# Which wall treatment to choose

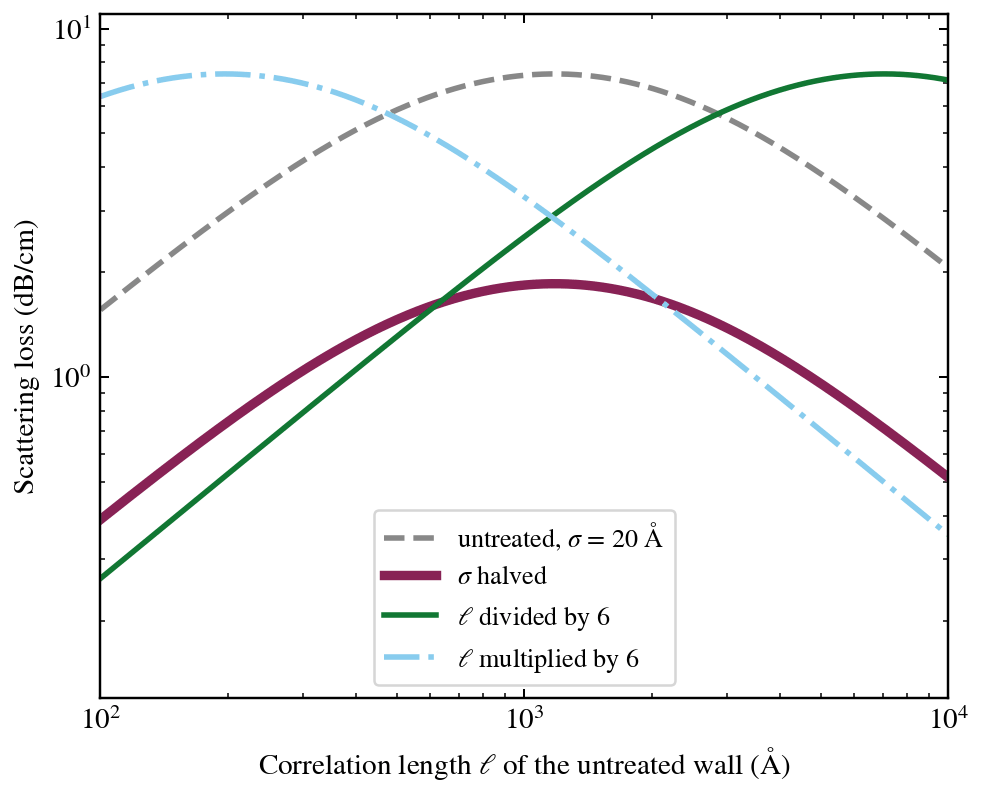

Hi Nodira,

If you don't know the correlation length $\ell$ of your wall, choose the treatment that halves the rms roughness $\sigma$. If you do know it, one of the other two may be better.

Find your present $\ell$ on the horizontal axis, go straight up, and take the lowest of the three coloured curves. The dark red curve (half the roughness) is lowest only between its crossings with green and light blue. The left crossing is near 600 Å; please read the right one yourself, since that is where you should switch to stretching $\ell$ sixfold. To the left of the dark red stretch, dividing $\ell$ by 6 wins.

Halving $\sigma$ gives the same benefit everywhere: dark red runs at a constant distance below dashed grey, which on a logarithmic axis means a constant factor. Scattered power goes as $\sigma^2$, so that factor is 4. Changing $\ell$ can do better. At the left edge, green takes the loss from about 1.6 to 0.26 dB/cm, a factor of 6.

It can also do harm. Follow green to the right until it rises above grey: from there on, shortening $\ell$ is worse than leaving the wall alone. Light blue does the same on the left.

Both directions can help because the light is scattered out only by ripples in a certain range of periods. At fixed $\sigma$, a wall with short $\ell$ spreads its roughness over many periods, much of it too short to matter. A wall with long $\ell$ puts most of it into periods that are too long. The loss peaks in between, and you can leave the peak on either side.

The peak even tells you which ripples matter. For a ripple of wave number $K$, the roughness power is proportional to $\ell/(1+K^2\ell^2)$, which is largest at $\ell=1/K$. The grey peak lies near 1200 Å, so a typical harmful period is $2\pi\times1200\approx7500$ Å.

The curves are calculated for weak scattering at 0.8 eV in a flat slab 2500 Å thick (core index 3, cladding 1.5), with one rough wall and exponentially decaying correlations. Each treatment changes only the quantity named. For a real strip waveguide, don't take over the dB/cm values or the switching points; they would have to be recalculated for its shape.

So measure $\ell$ first if you can. Lengthen the scan of the wall until it covers many times the $\ell$ you find and the result stops changing; a scan that is too short misses the slow ripples and tends to make $\ell$ look too small. If you can't measure it, halve $\sigma$: it is the only one of the three that never makes things worse here.

Best,
Tomás